\section{Response of the current-hogging threshold of a two-finger transistor}

A heterojunction bipolar transistor (HBT) with two emitter fingers carries a fixed total current. If one finger becomes warmer, it takes a larger share of the current and so receives more heat. Beyond a threshold current this feedback makes equal sharing unstable, which is called current hogging. In which direction, and by how much, does the threshold move when we change the emitter ballast, the collector voltage, the sink temperature, the finger spacing, the thermal shunt or the substrate thickness? We answer this for a model of a GaAs HBT on a thinned substrate with a metal thermal shunt. Its device parameters are assumed, and all numerical results are those of the model.

\subsection*{The stability condition}

Finger $i=1,2$ has junction temperature $T_i$ and junction voltage $V_i$, and carries the current $I_i=I_0\exp[(qV_i-E_a)/kT_i]$. Here $q$ is the elementary charge, $k$ is Boltzmann's constant, and the prefactor $I_0$ and the barrier $E_a$ are constants common to both fingers. The base current is set to zero, so that emitter and collector currents are equal. Each finger has a ballast resistor $R_E$ in its emitter lead. The voltages $V_{BE}$ and $V_{CE}$ are measured from the common terminal outside the ballasts, so for either finger
\begin{equation}
V_{BE}=\frac{E_a}{q}-\frac{kT_i}{q}\ln\frac{I_0}{I_i}+R_EI_i .
\label{eq:law}
\end{equation}
The bias circuit holds $V_{CE}$ fixed and adjusts $V_{BE}$ so that $I_1+I_2=2I$ is constant. The heat of each ballast is deposited in its finger, which therefore dissipates $P_i=V_{CE}I_i$. At current $I$ and junction temperature $T$, Eq.~\eqref{eq:law} has the derivatives
\begin{equation}
\rho=\left(\frac{\partial V_{BE}}{\partial I}\right)_T=\frac{kT}{qI}+R_E,
\qquad
\phi=-\left(\frac{\partial V_{BE}}{\partial T}\right)_I=\frac{k}{q}\ln\frac{I_0}{I}.
\label{eq:rhophi}
\end{equation}
The barrier $E_a$ has dropped out of both.

Let $\theta_i=T_i-T_0$ be the temperature rise above a heat sink at $T_0$. We give each finger a lumped heat capacity $C$, let the currents follow the temperatures without delay, and take the heat flow to be linear:
\begin{equation}
C\frac{d\boldsymbol{\theta}}{dt}=\mathbf{P}-\mathbf{R}^{-1}\boldsymbol{\theta},
\qquad
\mathbf{R}=\begin{pmatrix}R_{\rm self}&R_{\rm mut}\\ R_{\rm mut}&R_{\rm self}\end{pmatrix}.
\label{eq:heat}
\end{equation}
The eigenvectors of $\mathbf{R}$ are $(1,1)$ and $(1,-1)$, with eigenvalues $R_\pm=R_{\rm self}\pm R_{\rm mut}$. In the steady state with equal sharing, both fingers have the temperature
\begin{equation}
T=T_0+V_{CE}R_+I .
\label{eq:T}
\end{equation}

Now perturb this state, and write $\delta\theta_\pm=\delta\theta_1\pm\delta\theta_2$ and $\delta I_\pm=\delta I_1\pm\delta I_2$. The bias circuit imposes $\delta I_+=0$. Each finger obeys $\delta V_{BE}=\rho\,\delta I_i-\phi\,\delta\theta_i$ with the same left side, and subtraction gives $\delta I_-=\phi\,\delta\theta_-/\rho$. Equation~\eqref{eq:heat} then separates into
\begin{equation}
C\frac{d\,\delta\theta_+}{dt}=-\frac{\delta\theta_+}{R_+},
\qquad
C\frac{d\,\delta\theta_-}{dt}=\left(\frac{\phi V_{CE}}{\rho}-\frac{1}{R_-}\right)\delta\theta_- .
\label{eq:modes}
\end{equation}
The sum mode decays. The difference mode decays, and equal sharing is stable against small disturbances, when
\begin{equation}
\boxed{\;\frac{kT}{qI}+R_E>\phi\,V_{CE}\,(R_{\rm self}-R_{\rm mut})\;}
\label{eq:crit}
\end{equation}
and it grows when the inequality is reversed. In this condition $T$ is the junction temperature of Eq.~\eqref{eq:T}, and $\phi$ is evaluated at the operating current. The two thermal resistances thus play opposite parts: $R_-$ sets the strength of the feedback, while $R_+$ raises $T$ and with it the stabilising resistance $kT/qI$.

\subsection*{Substrate and shunt}

Model each finger as a line heat source of length $L$ on top of a slab of thickness $h$ and constant thermal conductivity $\kappa$. The top is insulated, the bottom is at $T_0$, and the heat flow is taken to be two-dimensional, in the plane perpendicular to the fingers. With $x$ the lateral distance from a source of power $P$ and $z$ the depth,
\begin{equation}
\theta(x,z)=\frac{P}{2\pi\kappa L}\,
\ln\frac{\cosh(\pi x/2h)+\cos(\pi z/2h)}{\cosh(\pi x/2h)-\cos(\pi z/2h)} .
\label{eq:field}
\end{equation}
This function satisfies Laplace's equation, vanishes at $z=h$, has no normal gradient at $z=0$ away from the source, and delivers the power $P$ through the bottom. On the surface, at distance $d$, the rise per unit power is
\begin{equation}
r(d)=r_0\ln\coth\frac{\pi d}{4h},\qquad r_0=\frac{1}{\pi\kappa L}.
\label{eq:r}
\end{equation}
We read a finger's own heating at an effective half-width $a$ and its neighbour's contribution at the spacing $s>a$. The substrate alone then has the mode resistances $r_\pm=r(a)\pm r(s)$.

The shunt is represented by a conductance $G_s$ from each finger to the sink and a bridge conductance $G_b$ between the fingers. These act in parallel with the substrate. The bridge carries the heat current $G_b(\theta_1-\theta_2)$ out of one finger and into the other, so it counts twice in the difference mode and is absent from the sum mode:
\begin{equation}
\frac{1}{R_+}=\frac{1}{r_+}+G_s,\qquad
\frac{1}{R_-}=\frac{1}{r_-}+G_s+2G_b .
\label{eq:Rpm}
\end{equation}

\subsection*{The threshold and its differential}

Define the margin $M$ as the left side of Eq.~\eqref{eq:crit} minus the right side. With Eqs.~\eqref{eq:rhophi} and \eqref{eq:T},
\begin{equation}
M=\frac{kT_0}{qI}+R_E+\frac{kV_{CE}}{q}\left(R_+-R_-\ln\frac{I_0}{I}\right)
=\frac{kV_{CE}R_-}{q}\,(u-\ln u-\Lambda),
\label{eq:M}
\end{equation}
where
\begin{equation}
u=\frac{I_T}{I},\qquad I_T=\frac{T_0}{V_{CE}R_-},\qquad
\Lambda=\ln\frac{I_0}{I_T}-\frac{qR_E}{kV_{CE}R_-}-\frac{R_+}{R_-}.
\label{eq:defs}
\end{equation}
The function $u-\ln u$ has its minimum value 1 at $u=1$. For $\Lambda<1$ the margin is therefore positive at every current. For $\Lambda>1$ it has two zeros, and equal sharing is unstable between them. The threshold $I_c$ is the zero met first as the current rises:
\begin{equation}
I_c=\frac{I_T}{u_c},\qquad u_c-\ln u_c=\Lambda,\qquad u_c>1 .
\label{eq:Ic}
\end{equation}

Under a small change of the parameters, $I_c$ moves so as to keep $M=0$. Setting $dM=0$ gives
\begin{equation}
Z\,d\ln I_c=dR_E+\frac{k\,dT_0}{qI_c}
-\left(\phi R_--\frac{k}{q}R_+\right)dV_{CE}
+V_{CE}\left(\frac{k}{q}\,dR_+-\phi\,dR_-\right),
\label{eq:resp}
\end{equation}
with $\phi$ taken at $I_c$ and
\begin{equation}
Z=-I\frac{\partial M}{\partial I}\bigg|_{I_c}
=\frac{kT_0}{qI_c}-\frac{kV_{CE}R_-}{q}
=\frac{kV_{CE}R_-}{q}\,(u_c-1)>0 .
\label{eq:Z}
\end{equation}
Because $Z$ is positive, a change that increases the margin at fixed current raises the threshold. We measure the response to a parameter $p$ by the sensitivity $S_p=\partial\ln I_c/\partial\ln p$, with the other parameters held fixed.

\subsection*{Predicting the signs}

\paragraph{More ballast.} The ballast opposes a current imbalance and leaves the thermal feedback unchanged, so the threshold must rise:
\begin{equation}
S_{R_E}=\frac{R_E}{Z}>0 .
\end{equation}
Ballast also lowers $\Lambda$. The instability disappears when $\Lambda$ falls below 1, that is, when $R_E$ exceeds
\begin{equation}
R_E^{*}=\frac{kV_{CE}}{q}\left[R_-\left(\ln\frac{I_0}{I_T}-1\right)-R_+\right].
\label{eq:REstar}
\end{equation}

\paragraph{A higher collector voltage.} The same current imbalance now produces a larger imbalance of power, so the threshold should fall. At threshold, $M=0$ gives $V_{CE}(\phi R_--kR_+/q)=kT_0/qI_c+R_E$, and hence
\begin{equation}
S_{V_{CE}}=-\frac{kT_0/qI_c+R_E}{Z}<-1 .
\end{equation}
The bound follows from $Z<kT_0/qI_c$. The threshold current falls faster than $1/V_{CE}$, so the threshold power $V_{CE}I_c$ falls too.

\paragraph{A warmer sink.} In this model $\kappa$ is constant and $\phi$ at fixed current does not depend on temperature. The feedback is then unchanged while $kT/qI$ grows, and the threshold rises:
\begin{equation}
S_{T_0}=\frac{kT_0}{qI_cZ}=\frac{u_c}{u_c-1}>1 .
\end{equation}

\paragraph{Closer fingers.} Each finger heats its neighbour more, which raises $R_+$ and lowers $R_-$. Both changes increase the margin. To obtain the size, define
\begin{equation}
g_d=\frac{\pi d/2h}{\sinh(\pi d/2h)},\qquad w_\pm=\left(\frac{R_\pm}{r_\pm}\right)^2 .
\end{equation}
Equation~\eqref{eq:r} gives $\partial r/\partial\ln h=-\partial r/\partial\ln d=r_0g_d$, and Eq.~\eqref{eq:Rpm} gives $dR_\pm=w_\pm\,dr_\pm$ at fixed shunt. Therefore
\begin{equation}
S_s=-\frac{V_{CE}r_0g_s}{Z}\left(\frac{k}{q}w_++\phi w_-\right)<0 .
\end{equation}
Closer fingers run hotter at a given current, and yet share that current more stably.

\paragraph{A stronger bridge.} The bridge evens out the two temperatures without changing their mean. With $dR_-=-2R_-^2\,dG_b$ and $dR_+=0$,
\begin{equation}
S_{G_b}=\frac{2\phi V_{CE}R_-^2G_b}{Z}>0 .
\end{equation}

\paragraph{A stronger path to the sink.} This lowers both resistances, by $dR_\pm=-R_\pm^2\,dG_s$. The weaker feedback raises the margin and the lower temperature reduces it:
\begin{equation}
S_{G_s}=\frac{V_{CE}G_s}{Z}\left(\phi R_-^2-\frac{k}{q}R_+^2\right).
\end{equation}
The threshold rises provided that
\begin{equation}
\frac{q\phi}{k}>\left(\frac{R_+}{R_-}\right)^2 .
\label{eq:cond}
\end{equation}

\paragraph{A thinner substrate.} Since $g_a>g_s>0$, thinning also lowers both resistances, and the same two effects compete:
\begin{equation}
S_h=\frac{V_{CE}r_0}{Z}\left[\frac{k}{q}w_+(g_a+g_s)-\phi w_-(g_a-g_s)\right].
\label{eq:Sh}
\end{equation}
For $h\gg s$, the resistance $r_-$ tends to $r_0\ln(s/a)$, which does not contain $h$, whereas $r_+$ varies logarithmically with $h$. Correspondingly $g_a-g_s\simeq\pi^2(s^2-a^2)/24h^2$, and the second term of Eq.~\eqref{eq:Sh} fades as $h^{-2}$. Thinning a thick slab thus cools the fingers while leaving the feedback almost unchanged, and the threshold falls. For $a\ll h\ll s$, on the other hand, $g_a\to1$, $g_s\to0$ and $r_+\to r_-$. The bracket is then negative under condition~\eqref{eq:cond}, and further thinning raises the threshold. We expect the response to reverse as the thickness passes from one regime to the other.

\subsection*{Calculating the sizes}

The reference device operates at $T_0=300$ K and $V_{CE}=8$ V. Its assumed electrical parameters are $I_0=10000$ A and $R_E=0.25\ \Omega$. Its assumed thermal parameters are $\kappa=50$ W/(m\,K), $L=100\ \mu$m, $a=1\ \mu$m, $s=20\ \mu$m, $h=50\ \mu$m, $G_b=1$ mW/K and $G_s=1$ mW/K.

Equations~\eqref{eq:r} and \eqref{eq:Rpm} give $R_+=254$ K/W and $R_-=120$ K/W. Then $\Lambda=5.26$ and $u_c=7.24$, and the threshold is $I_c=43.0$ mA per finger, at a temperature rise of 87.3 K. There $\phi=1.06$ mV/K and $kT/qI_c=0.776\ \Omega$, and both sides of Eq.~\eqref{eq:crit} equal $1.03\ \Omega$. The scale of all responses is $Z=0.518\ \Omega$. Condition~\eqref{eq:cond} is met, since $q\phi/k=12.4$ and $(R_+/R_-)^2=4.44$.

In each row of the table one parameter changes from $p$ to $p'$. The estimate $(p'/p)^{S_p}$ of the ratio of new to old threshold holds the sensitivity at its reference value. The solved ratio $I_c'/I_c$ comes from Eq.~\eqref{eq:Ic} with the new parameter. The last column is the temperature rise at the new threshold.

\begin{center}
\begin{tabular}{llcccc}
\hline
$p$ & change & $S_p$ & estimate & solved & $T-T_0$ (K)\\
\hline
$R_E$ & 0.25 to 0.35 $\Omega$ & $0.482$ & 1.176 & 1.245 & 109\\
$V_{CE}$ & 8 to 10 V & $-1.643$ & 0.693 & 0.707 & 77\\
$T_0$ & 300 to 350 K & $1.160$ & 1.196 & 1.196 & 104\\
$s$ & 20 to 10 $\mu$m & $-0.444$ & 1.360 & 1.523 & 145\\
$G_b$ & 1 to 2 mW/K & $0.477$ & 1.392 & 1.628 & 142\\
$G_s$ & 1 to 3 mW/K & $0.153$ & 1.183 & 1.366 & 79\\
$h$ & 50 to 25 $\mu$m & $0.065$ & 0.956 & 0.974 & 69\\
$h$ & 50 to 10 $\mu$m & $0.065$ & 0.901 & 1.089 & 54\\
\hline
\end{tabular}
\end{center}

The first seven rows move in the direction given by the reference sensitivities. The collector voltage has the sensitivity of largest magnitude, and its increase lowers the threshold power per finger from 344 to 304 mW. The ballast gains more than its estimate, because $R_E$ rises and $Z$ falls along the way, and both increase $S_{R_E}$. By Eq.~\eqref{eq:REstar}, a ballast above $R_E^{*}=0.604\ \Omega$ removes the instability of the reference device at this collector voltage.

The two changes of the shunt add the same amount to $G_s+2G_b$, so both give $R_-=97.1$ K/W. Their thresholds nevertheless differ: 70.0 mA with the stronger bridge and 58.7 mA with the stronger path to the sink. The difference comes from $R_+$, which the bridge leaves unchanged and the sink path lowers to 168 K/W. The bridge gives the higher threshold. The sink path gives a smaller gain, but reaches its new threshold at a junction temperature below that of the reference device at its own threshold.

Thinning the substrate to 25 $\mu$m lowers $R_+$, and with it the temperature rise at a given current, by 19 percent. It lowers $R_-$ by 1.9 percent, too little to compensate for the loss in $kT/qI$, and the threshold falls by 2.6 percent. At 10 $\mu$m the substrate is thinner than the finger spacing, $R_-$ has fallen by 12 percent, and the threshold lies 8.9 percent above its reference value. The estimate in the last row has the wrong direction because the sensitivity changes sign on the way: Eq.~\eqref{eq:Sh} gives $S_h=0.065$ at the reference thickness and $S_h=-0.292$ at 10 $\mu$m.

A minimum in each curve of $I_c$ against $h$ marks this reversal, shown for the spacings $s=10$, 20 and 40 $\mu$m with the other parameters at their reference values. It lies at a thickness comparable to the spacing and moves to thicker substrates as the fingers move apart. Thinning lowers the threshold to the right of the minimum and raises it to the left, while closer fingers have the higher threshold at every thickness.

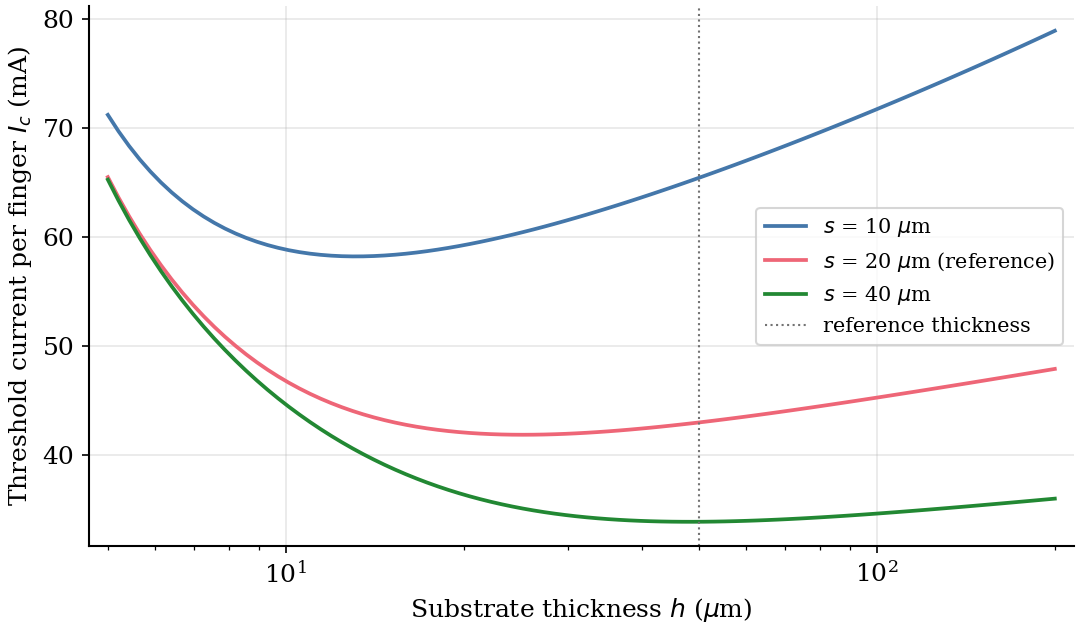

